\section*{Which pillars leave the mould whole?}

A PMMA pillar sits in a hole of a nickel mould. The film at its root pulls it out along its axis. Two events compete as the pull grows: the sidewall comes loose from the hole, or the pillar breaks. The aim of this guide is the smallest diameter for which the sidewall comes loose first.

Cover the text below each \textbf{Stop} and write down your prediction before you read on.

\subsection*{The model}

\begin{itemize}
\item The pillar is a linear elastic cylinder with diameter $d$, height $H\gg d$ and Young's modulus $E$. It is free of stress before the pull. Lateral contraction is neglected.
\item The hole is rigid. Separating the pillar from its wall costs an energy $\Gamma$ per unit area of wall. This $\Gamma$ is constant and counts the two new surfaces together.
\item A loosened stretch of wall exerts neither friction nor pressure on the pillar.
\item The film applies a tensile stress $\sigma$, spread evenly over the pillar's cross-section at the mouth of the hole. The pull is slow, so kinetic energy is left out.
\item A ring-shaped debond exists at the mouth from the start. It is short compared with $H$, but long enough for the transition zone between the loosened and the held part of the pillar to be clear of the mouth. The front of the debond moves down the hole. The length of loosened wall, measured from the mouth, is $a$.
\item The pillar breaks when the axial stress in its loosened part reaches $\sigma_f$, which is taken to be the same for all diameters.
\end{itemize}

The calculation follows the front down the sidewall until the transition zone nears the floor of the hole. Freeing the last stretch of wall and detaching the end face are later steps and lie outside it.

The numbers belong to a model of this setting, with an assumed modulus $E$ of 3 GPa, an assumed separation energy $\Gamma$ of 0.1 J/m$^2$ and an assumed breaking stress $\sigma_f$ of 80 MPa. The pillar to be judged has a diameter of 200 nm and a height of 2000 nm.

\textbf{Stop 1.} Which dimension decides whether a long pillar survives: its diameter, its height, or both? Keep your answer. The next section gives a wrong one.

\subsection*{A wrong attempt}

\textbf{This attempt is wrong and ends in a wrong answer.} One of its lines is at fault. Try to find it as you read.

\textit{Step 1.} Let the pillar be loose over its whole height and carry the stress $\sigma$. Its strain is $\sigma/E$, so its root has moved by $\sigma H/E$. At constant load the film has done the work
\begin{equation}
W=\sigma\,\frac{\pi d^2}{4}\,\frac{\sigma H}{E}.
\end{equation}
Half of this work is stored as elastic energy. The other half is available for separation:
\begin{equation}
W_{\mathrm{av}}=\frac{\sigma^2}{2E}\,\frac{\pi d^2}{4}\,H .
\label{eq:available}
\end{equation}

\textit{Step 2.} The pillar parts from the mould over its face, so the cost of separation is
\begin{equation}
W_{\mathrm{sep}}=\Gamma\,\frac{\pi d^2}{4}\qquad\mbox{(wrong)}.
\label{eq:wrongcost}
\end{equation}

\textit{Step 3.} Equating the two energies gives the debonding stress
\begin{equation}
\sigma_{\mathrm{w}}=\sqrt{\frac{2E\Gamma}{H}}\qquad\mbox{(wrong)}.
\label{eq:wrongstress}
\end{equation}

\textit{Step 4.} The pillar survives if $\sigma_{\mathrm{w}}<\sigma_f$, that is, if
\begin{equation}
H>H_{\mathrm{w}}=\frac{2E\Gamma}{\sigma_f^2}\qquad\mbox{(wrong)}.
\label{eq:wrongheight}
\end{equation}

The attempt concludes that the diameter is irrelevant and that tall pillars are the safe ones. For the pillar to be judged it gives a debonding stress of 17.3 MPa. This lies below the breaking stress, so the attempt declares the pillar safe.

\subsection*{The symptom}

\textbf{Stop 2.} Let $H$ grow without bound in equation (\ref{eq:wrongstress}). What happens to the stress, and can that be right for a pillar held along its whole wall?

The stress tends to zero. According to the attempt, an endlessly long pillar would come loose under a vanishing pull. Now look at one slice of the pillar with unit height. Freeing its wall costs $\Gamma\pi d$, however long the rest of the pillar is. The energy available from the same slice is $(\sigma^2/2E)(\pi d^2/4)$, which vanishes with $\sigma$. A vanishing energy cannot pay a fixed cost, so the result contradicts the energy balance.

The shortfall can be stated for any height. Insert $\sigma_{\mathrm{w}}$ into equation (\ref{eq:available}). The available energy is then $\Gamma\pi d^2/4$. Let $\ell$ be the length of sidewall that this energy can free:
\begin{equation}
\Gamma\,\pi d\,\ell=\Gamma\,\frac{\pi d^2}{4}
\quad\Longrightarrow\quad
\ell=\frac{d}{4}.
\label{eq:paid}
\end{equation}
For the pillar to be judged, $\ell$ is 50 nm, out of a height of 2000 nm. The rest of the wall has not been paid for.

\subsection*{The faulty line}

\textbf{Stop 3.} Which of the equations (\ref{eq:available}) to (\ref{eq:wrongheight}) is the first false one?

It is equation (\ref{eq:wrongcost}). Equation (\ref{eq:available}) describes a pillar whose sidewall is loose from mouth to floor. The area separated on the way to that state is the cylinder $\pi dH$. Equation (\ref{eq:wrongcost}) charges for the disc $\pi d^2/4$ instead. The two areas differ by the factor
\begin{equation}
\frac{\pi dH}{\pi d^2/4}=\frac{4H}{d}.
\label{eq:arearatio}
\end{equation}

A test with a moving front exposes the same fault. While the front advances from $a$ to $a+\mathrm{d}a$, the separated area of the end face does not change. The disc therefore contributes nothing to the cost of an advance. What grows is the loosened part of the cylinder.

\subsection*{The mended derivation}

\textbf{Stop 4.} The front advances by $\mathrm{d}a$ at constant stress. Write down the new area, the work of the film and the change in elastic energy.

\textit{New area.} The loosened wall grows from $\pi da$ to $\pi d(a+\mathrm{d}a)$. The new area is a ring of circumference $\pi d$ and height $\mathrm{d}a$, and its cost is
\begin{equation}
\mathrm{d}W_{\mathrm{sep}}=\Gamma\,\pi d\,\mathrm{d}a .
\label{eq:rightcost}
\end{equation}

\textit{Available energy.} Far ahead of the front the pillar is held by a rigid wall and has no strain. Far behind it the pillar carries the even stress $\sigma$. Between the two lies a transition zone. In a steady advance this zone moves along without changing its shape, so its energy stays the same. The net effect is that a slice of height $\mathrm{d}a$ passes from the unstrained to the strained state. The slice stretches by $(\sigma/E)\,\mathrm{d}a$. The film does the work $(\sigma^2/E)(\pi d^2/4)\,\mathrm{d}a$, and half of it is stored in the slice. This leaves
\begin{equation}
\mathrm{d}W_{\mathrm{av}}=\frac{\sigma^2}{2E}\,\frac{\pi d^2}{4}\,\mathrm{d}a .
\label{eq:rightavailable}
\end{equation}

\textbf{Stop 5.} Equate (\ref{eq:rightcost}) and (\ref{eq:rightavailable}). Which lengths cancel, and which one stays?

The advance $\mathrm{d}a$ cancels, and neither $a$ nor $H$ appears. One power of $d$ stays:
\begin{equation}
\frac{\sigma^2 d}{8E}=\Gamma
\quad\Longrightarrow\quad
\sigma_d=\sqrt{\frac{8E\Gamma}{d}} .
\label{eq:rightstress}
\end{equation}
This is the stress at which the debond travels steadily. It is the same at every depth of the front, as long as the transition zone is clear of both the mouth and the floor.

\subsection*{Does it matter how the film is pulled?}

The derivation held the load constant. Suppose instead that the displacement $u$ of the film is held fixed while the front advances.

\textbf{Stop 6.} The film now does no work during the advance. Will the debonding stress go up, go down or stay the same?

Let $A=\pi d^2/4$ be the cross-section and $F=\sigma A$ the force. The compliance $C=u/F$ consists of the loosened length and a constant $C_0$ from the transition zone:
\begin{equation}
C(a)=\frac{a}{EA}+C_0 .
\end{equation}
The elastic energy is $U=u^2/(2C)$. At fixed $u$ it falls during the advance by
\begin{equation}
-\left(\frac{\partial U}{\partial a}\right)_{u}
=\frac{u^2}{2C^2}\,\frac{\mathrm{d}C}{\mathrm{d}a}
=\frac{F^2}{2EA}
=\frac{\sigma^2}{2E}\,\frac{\pi d^2}{4}
\label{eq:grip}
\end{equation}
per unit length. This equals the available energy per unit length in equation (\ref{eq:rightavailable}), so the debonding stress stays the same.

The two ways of pulling differ in what follows. At fixed $u$ the compliance grows with $a$, so the force $F=u/C$ drops and the front stops. It moves on when the film is raised further. At constant load the stress remains at $\sigma_d$ and the front can keep moving.

\subsection*{From stress to smallest diameter}

\textbf{Stop 7.} The pull rises slowly from zero. What decides between release and breakage?

The lower of the two stresses is reached first. If $\sigma_d<\sigma_f$, the front starts to travel before the pillar can break, and it can be led down the wall at the stress $\sigma_d$ until the transition zone nears the floor. If $\sigma_d>\sigma_f$, the pillar breaks while the wall still holds. Both sides of $\sigma_d<\sigma_f$ are positive, so squaring keeps the order:
\begin{equation}
\frac{8E\Gamma}{d}<\sigma_f^2
\quad\Longleftrightarrow\quad
d>d_{\min}=\frac{8E\Gamma}{\sigma_f^2}.
\label{eq:dmin}
\end{equation}
Long pillars thinner than $d_{\min}$ break first, whatever their height. At $d=d_{\min}$ the two stresses coincide, so $d_{\min}$ is the limit that a surviving diameter has to exceed.

The debonding stress falls as the pillar gets thicker, and it meets the level line of the breaking stress at a diameter $d_{\min}$ of 375 nm. To the left of the crossing the pillar breaks first, and to the right the wall comes loose first. The curve is $\sigma_d$ from equation (\ref{eq:rightstress}) against $d$ for long pillars, with $E$ held at 3 GPa, $\Gamma$ at 0.1 J/m$^2$ and $\sigma_f$ at 80 MPa.

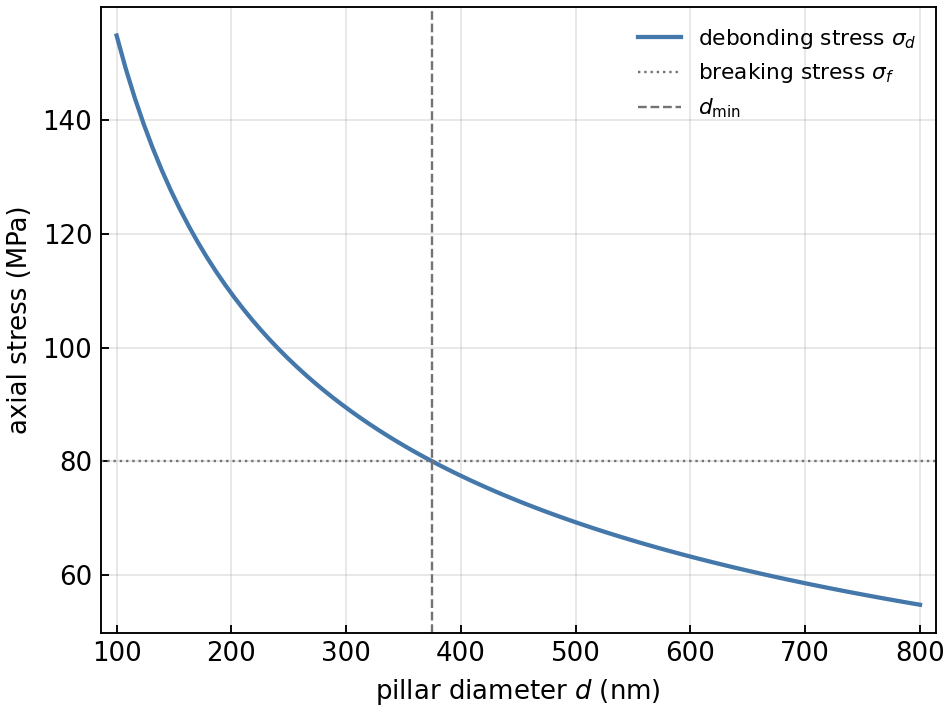

This settles Stop 1: the diameter decides. The reason is a count of powers. The energy available per unit length grows as $d^2$, the cost per unit length grows as $d$, and the height multiplies both alike.

\subsection*{The size of the error}

\textbf{Stop 8.} By what factor does the wrong stress miss the right one? Use the ratio of areas in equation (\ref{eq:arearatio}).

The stress varies as the square root of the separation cost, so
\begin{equation}
\frac{\sigma_d}{\sigma_{\mathrm{w}}}=\sqrt{\frac{4H}{d}} .
\label{eq:factor}
\end{equation}

For the pillar to be judged the right debonding stress is 110 MPa, against the wrong 17.3 MPa. The wrong value is too low by a factor of 6.32. The breaking stress of 80 MPa lies between the two, so the verdict is reversed: the attempt passes a pillar that breaks in the mould.

The energies show where the factor comes from. Freeing the sidewall costs 1.26 × 10⁻¹³ J, while the attempt charged 3.14 × 10⁻¹⁵ J.

The table adds two other heights and one thicker pillar.

\begin{center}
\begin{tabular}{cccccc}
$d$ (nm) & $H$ (nm) & $\sigma_{\mathrm{w}}$ (MPa), wrong & $\sigma_d$ (MPa) & $\sigma_d/\sigma_{\mathrm{w}}$ & outcome from $\sigma_d$\\
\hline
200 & 1000 & 24.5 & 110 & 4.47 & breaks\\
200 & 2000 & 17.3 & 110 & 6.32 & breaks\\
200 & 4000 & 12.2 & 110 & 8.94 & breaks\\
500 & 4000 & 12.2 & 69.3 & 5.66 & released\\
\end{tabular}
\end{center}

In the first three rows the diameter is fixed. The right stress stays put, while the wrong one falls as the pillar gets taller, and the error grows as $\sqrt{H}$. In the last two rows the height is fixed. The wrong stress cannot tell the two pillars apart, although one breaks and the other is released.

The limits themselves differ in kind. The right one is a diameter $d_{\min}$ of 375 nm. The wrong one is a height $H_{\mathrm{w}}$ of 93.8 nm. Equations (\ref{eq:wrongheight}) and (\ref{eq:dmin}) give $d_{\min}=4H_{\mathrm{w}}$, but multiplying by 4 does not repair the attempt, because its limit is set on the wrong dimension.

\subsection*{Use the result}

\textbf{Stop 9.} The thin pillar has to survive with its diameter, modulus and breaking stress unchanged. How low must the separation energy be?

Solve $\sigma_d<\sigma_f$ for $\Gamma$:
\begin{equation}
\Gamma<\Gamma_{\max}=\frac{\sigma_f^2 d}{8E}.
\end{equation}
In the model this limit is 0.0533 J/m$^2$, against the assumed 0.1 J/m$^2$. Making the pillar shorter would not help as long as it remains long compared with its diameter.

\textbf{Stop 10.} Replace the pillar by a long straight ridge of width $w$ in a trench, with the same $E$, $\Gamma$ and $\sigma_f$. Is the smallest ridge width larger or smaller than $d_{\min}$?

Count the area created by the advance once more. For a straight profile with cross-section $A$ and bonded perimeter $p$, the balance reads
\begin{equation}
\frac{\sigma^2}{2E}\,A=\Gamma\,p
\quad\Longrightarrow\quad
\sigma=\sqrt{\frac{2E\Gamma p}{A}} .
\label{eq:general}
\end{equation}
The circular pillar has $p/A=4/d$, which returns equation (\ref{eq:rightstress}). A ridge of length $L\gg w$ has two long sidewalls. With its short ends left out, $p=2L$ and $A=wL$, so $p/A=2/w$. The debonding stress and the smallest width are
\begin{equation}
\sigma_r=\sqrt{\frac{4E\Gamma}{w}},\qquad
w_{\min}=\frac{4E\Gamma}{\sigma_f^2}=\frac{d_{\min}}{2}.
\end{equation}

The smallest ridge is half as wide as the smallest pillar, at 188 nm. A ridge as wide as the thin pillar, 200 nm, debonds at 77.5 MPa. This is below the breaking stress, so the ridge is released where the pillar breaks. For equal width the ridge has half as much bonded wall per unit of cross-section, and the area of that wall sets the cost of each step of the front.